A plate with electric susceptibility 100 and magnetic susceptibility $\chi_m = 0.001$ starts with no induced polarisation $P$ or magnetisation $M$. An electric field $E$ is applied and held; then a magnetic field $H$ drives $M$ back to zero. Both fields lie in the plane of the plate, and the calculation is linear response, without diamagnetism. Follow the plate with $\alpha = 1.30$ ns/m along its solid line, then back along the dashed one.

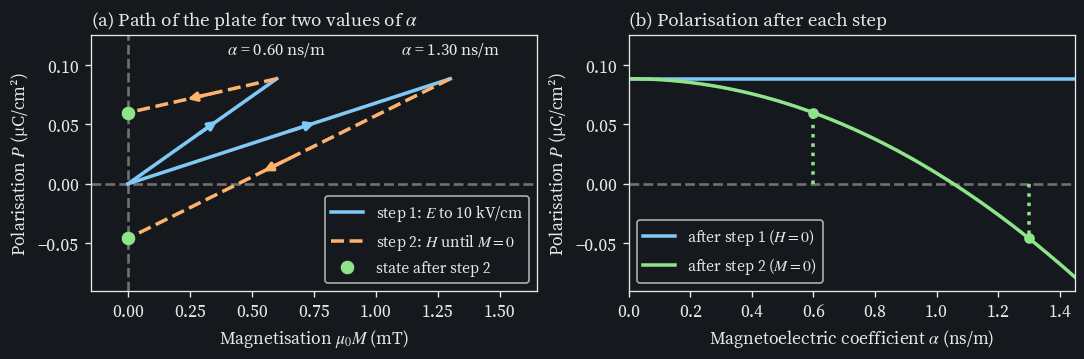

On the way back this plate crosses $P = 0$ before its magnetisation is gone. At the green point the free energy of the matter, measured from the field-free state, is $\tfrac12 EP$. With $E > 0$ its sign is that of $P$, so here the starting state was not a minimum: no stable plate can have these three coefficients.

**Prediction: double $\chi_m$ to 0.002 and keep everything else, including $\alpha$.**

Step 1 takes place at $H = 0$, so both solid lines in (a) stay as they are. Step 2 must cancel the same magnetisation in a plate that responds twice as strongly to $H$. Half the field is enough:

$$\mu_0 H = -\frac{\alpha E}{\chi_m} = -0.65\ \text{T instead of} -1.3\ \text{T}.$$

The polarisation lost in step 2 is $\alpha|H|$, so it halves too. Each dashed line keeps its upper end but has half its slope. For our plate the drop shrinks from about 0.135 to about 0.07 µC/cm², and the green point should land near $+0.02$ µC/cm². The plate has become admissible, although its magnetoelectric coefficient has not changed.

In (b) the green curve should fall half as far below the blue line at every $\alpha$. Because that fall grows as $\alpha^2$, the zero crossing moves outward by $\sqrt2$. Read the present crossing and multiply: the new one lies just beyond the right edge of the panel, and every $\alpha$ drawn there would be allowed.